# Two work-function formulas for a jellium surface

**Student:** I have two formulas for the work function of jellium. One contains the whole surface dipole, the other contains the potential at the edge of the background. They can't both be right.

**Lecturer:** They are both right for the density that minimises the energy. Let me fix the premises first.

- Hartree atomic units are used, at zero temperature. The positive background has density $n_+(x)=n_0$ for $x<0$ and zero for $x>0$.
- The electron density $n(x)$ tends to $n_0$ deep inside and to zero outside. The surface is neutral, $\int(n-n_+)\,dx=0$. The dipole integral below converges, and its boundary terms vanish.
- $\phi(x)$ is the electrostatic potential *energy* of an electron, without exchange and correlation, so $\phi''=-4\pi(n-n_+)$. The field $\phi'$ vanishes at both ends. I write $\phi(-\infty)$ for the value deep inside.
- The energy per area is $G[n]$ plus the electrostatic energy. $G$ holds the kinetic, exchange and correlation energy and doesn't change when the density is translated. A uniform gas has energy $\varepsilon(n)$ per electron in $G$. In a thick slab, lengthening the uniform interior by $d$ adds $n_0\varepsilon(n_0)d$ to $G$.

To first order, a density change $\delta n$ changes the energy by $\int(G'+\phi)\,\delta n\,dx$, where $G'(x)=\delta G/\delta n(x)$. At the minimum this vanishes for every $\delta n$ that conserves the electron number, so

$$G'(x)+\phi(x)=\mu \quad\text{for all } x .\tag{1}$$

Taking one electron from a macroscopic surface leaves no charge per area in the limit of large area. Bringing it to rest far outside therefore costs $W=\phi(\infty)-\mu$.

## The Lang–Kohn form

**Student:** Then where does the dipole come from?

**Lecturer:** From evaluating (1) deep inside. The gas is uniform there, and $G'$ is the derivative of the energy density:

$$\bar\mu=\frac{d(n\varepsilon)}{dn}\Big|_{n_0}=\frac{k_F^2}{2}+\mu_{xc}(n_0),\qquad k_F^3=3\pi^2n_0 .$$

The kinetic part of $\varepsilon$ is $\frac{3}{10}k_F^2\propto n^{2/3}$, and differentiating $n\varepsilon$ multiplies it by $\frac53$. The rest is $\mu_{xc}=d(n\varepsilon_{xc})/dn$. Hence $\mu=\phi(-\infty)+\bar\mu$.

For the potential step, integrate Poisson's equation once, $\phi'(x)=-4\pi\int_{-\infty}^x(n-n_+)\,dx'$. Integrate again by parts:

$$\Delta\phi=\phi(\infty)-\phi(-\infty)=4\pi\int_{-\infty}^{\infty}x\,(n-n_+)\,dx .$$

So

$$\boxed{W=\Delta\phi-\frac{k_F^2}{2}-\mu_{xc}(n_0)}\tag{2}$$

## The displaced-profile form

**Student:** That used (1) at one place. The second formula needs $\phi(0)$, and I don't know $G'$ at the edge.

**Lecturer:** You don't need it. Displace the electron profile of this face rigidly inward by a small $d$, with the background and the far face held fixed. Then $\delta n=n(x+d)-n(x)=d\,n'(x)$ to first order. The uniform interior gets shorter by $d$, and translation leaves the rest of $G$ as it was:

$$d\int G'\,n'\,dx=-d\,n_0\,\varepsilon(n_0).$$

Now multiply (1) by $n'$ and integrate, using $\int n'\,dx=-n_0$:

$$-n_0\varepsilon(n_0)+\int\phi\,n'\,dx=-n_0\mu .\tag{3}$$

**Student:** The remaining integral still involves the whole profile.

**Lecturer:** It looks that way. Split $n'=n_+'+(n-n_+)'$. The background step gives $n_+'=-n_0\delta(x)$ and contributes $-n_0\phi(0)$. The other part is, by parts and with Poisson's equation,

$$-\int\phi'(n-n_+)\,dx=\frac1{4\pi}\int\phi'\phi''\,dx=\frac{1}{8\pi}\Big[\phi'^2\Big]_{-\infty}^{\infty}=0 .$$

So (3) becomes $\mu=\phi(0)+\varepsilon(n_0)$, and

$$\boxed{W=\phi(\infty)-\phi(0)-\varepsilon(n_0)}\tag{4}$$

This is the Mahan–Schaich form. Equating the two expressions for $\mu$ gives the Budd–Vannimenus theorem:

$$\phi(0)-\phi(-\infty)=\bar\mu-\varepsilon(n_0)=n_0\frac{d\varepsilon}{dn}\Big|_{n_0}.\tag{5}$$

**Student:** I'd believe (5) if you got it once without displacing anything.

**Lecturer:** Take $G=\int Cn^{5/3}dx$ with $C>0$. Equation (1) reads $\frac53Cn^{2/3}=\mu-\phi$. Put $\psi=(\mu-\phi)/(\mu-\phi(-\infty))$, so that $n=n_0\psi^{3/2}$. Poisson's equation becomes $\psi''=\kappa^2(\psi^{3/2}-n_+/n_0)$, with $\kappa^2=4\pi n_0/(\mu-\phi(-\infty))$. Multiply by $\psi'$ and integrate from each end:

$$\frac{\psi'^2}{2\kappa^2}=\begin{cases}\frac25\psi^{5/2}-\psi+\frac35, & x<0\\[2pt] \frac25\psi^{5/2}, & x>0.\end{cases}$$

Since $\psi$ and $\psi'$ are continuous at the edge, $\psi(0)=\frac35$. Then $\phi(0)-\phi(-\infty)=\frac25\cdot\frac53Cn_0^{2/3}=\frac23Cn_0^{2/3}$. That equals $n_0\,d\varepsilon/dn$ for $\varepsilon=Cn^{2/3}$, as (5) demands.

## What a wrong profile does

**Student:** Suppose I only have a trial profile. I was told that (4) is much less sensitive to its errors.

**Lecturer:** Let's see what can be proved. For $x>0$ neutrality gives $\phi'(x)=4\pi\int_x^\infty n\,dx'$, so

$$\phi(\infty)-\phi(0)=4\pi\int_0^\infty x\,n\,dx .$$

A neutral error $\delta n$ therefore shifts the two results by

$$\delta W_{(2)}=4\pi\int_{-\infty}^{\infty}x\,\delta n\,dx,\qquad \delta W_{(4)}=4\pi\int_0^\infty x\,\delta n\,dx .$$

Both are of first order. If $\delta n$ is odd in $x$, the two half-spaces contribute equally and (4) has half the shift of (2). A neutral error confined to $x<0$ leaves (4) untouched. One confined to $x>0$ shifts both equally.

**Student:** So the advantage depends on the kind of error.

**Lecturer:** Yes. Smith's one-parameter profile belongs to the odd case:

$$\frac{n}{n_0}=1-\tfrac12e^{\beta x}\ (x<0),\qquad \frac{n}{n_0}=\tfrac12e^{-\beta x}\ (x>0).$$

Here $n-n_+$ is odd for every $\beta$, and so is its change with $\beta$. The integrals are

$$\Delta\phi=\frac{4\pi n_0}{\beta^2},\qquad \phi(\infty)-\phi(0)=\phi(0)-\phi(-\infty)=\frac{2\pi n_0}{\beta^2}.$$

## Choosing $\beta$

**Student:** And $\beta$ is free?

**Lecturer:** It is chosen to minimise the surface energy within this family. Take the model functional $G=\int[\,n\varepsilon(n)+\lambda n'^2/n\,]\,dx$ with

$$\varepsilon=\frac{3}{10}k_F^2-\frac{3k_F}{4\pi}-\frac{a}{r_s+b},\qquad n=\frac{3}{4\pi r_s^3}.$$

Because $n\,d/dn=-\frac13r_s\,d/dr_s$, its exchange-correlation potential is

$$\mu_{xc}=-\frac{k_F}{\pi}-\frac{a}{r_s+b}-\frac{a\,r_s}{3(r_s+b)^2}.$$

The surface energy has three parts.

1. **Electrostatic.** The field is $\phi'=2\pi n_0e^{-\beta|x|}/\beta$, so $\frac1{8\pi}\int\phi'^2dx=\pi n_0^2/(2\beta^3)$.
2. **Gradient.** With $u=\frac12e^{-\beta|x|}$, the integral $\int n'^2/n\,dx$ is $n_0\beta\left[\int_0^{1/2}\frac{u}{1-u}du+\frac12\right]=n_0\beta\ln2$.
3. **Local.** Write $e(u)$ for $\varepsilon$ at density $un_0$. Subtracting the bulk energy and using the same $u$ gives $n_0J/\beta$, with

$$J=\int_0^{1/2}\left[e(u)+\frac{(1-u)\,e(1-u)-e(1)}{u}\right]du .$$

Thus

$$\sigma(\beta)=\frac{\pi n_0^2}{2\beta^3}+\frac{n_0J}{\beta}+\lambda n_0\beta\ln2 .$$

With $y=1/\beta^2$, the condition $d\sigma/d\beta=0$ is $\frac{3\pi n_0}{2}y^2+Jy-\lambda\ln2=0$. The product of its roots is negative, so there is one positive root:

$$y=\frac{-J+\sqrt{J^2+6\pi n_0\lambda\ln2}}{3\pi n_0}.$$

It is a minimum, since $\sigma\to+\infty$ both for $\beta\to0$ and for $\beta\to\infty$.

## One profile, two numbers

**Student:** Put numbers in.

**Lecturer:** Take a model contact metal, treated as jellium with an assumed $r_s$ of 2.3 bohr. The functional has the assumed parameters $a$ = 0.44 and $b$ = 7.8 in atomic units, and $\lambda=1/M$ with an assumed $M$ = 72. Then $n_0$ = 0.0196 bohr⁻³, $J$ = −0.0472 hartree and $\beta$ = 1.22 bohr⁻¹.

| Quantity | Value (eV) |
|---|---|
| $\Delta\phi$ | 4.475 |
| $k_F^2/2+\mu_{xc}$ | 0.970 |
| $W$ from (2) | 3.505 |
| $\phi(\infty)-\phi(0)$ | 2.238 |
| $\varepsilon(n_0)$ | -0.922 |
| $W$ from (4) | 3.160 |

**Student:** They disagree! You proved that they agree.

**Lecturer:** I proved it for a density obeying (1). Minimising over $\beta$ alone doesn't enforce (1) at every $x$. Check (5): the profile gives $\phi(0)-\phi(-\infty)$ = 2.238 eV, while $n_0\,d\varepsilon/dn$ = 1.892 eV. Subtracting (4) from (2) shows that this mismatch is the whole difference between the two work functions.

**Student:** And the sensitivity?

**Lecturer:** Multiply $\beta$ by an assumed factor of 1.1. Result (2) falls by 0.777 eV and result (4) by 0.388 eV, half as much.

Result (2) changes twice as fast with $\beta$ as result (4) when both are plotted for Smith's profile, with $r_s$ = 2.3 bohr, $a$ = 0.44 and $b$ = 7.8 held fixed. The vertical line marks the $\beta$ that minimises the surface energy for $M$ = 72, and there the curves are separated by the mismatch in (5). They cross at $\beta$ = 1.33 bohr⁻¹, where the profile satisfies (5).

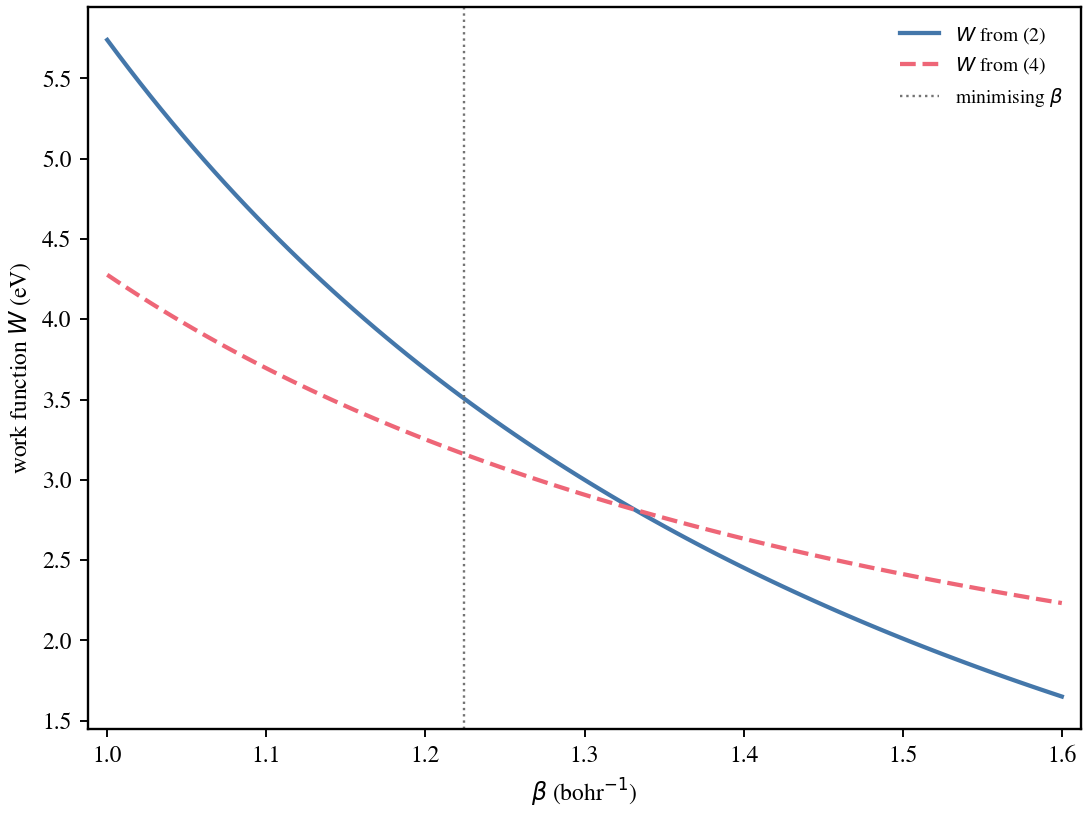

**Student:** Then (4) must be closer to the truth.

**Lecturer:** That doesn't follow. The mismatch proves that this profile is not the minimiser of the model functional. It doesn't tell you which of the two values lies closer to the minimiser's work function. What you have proved is that an error in $\beta$ enters (4) with half the weight.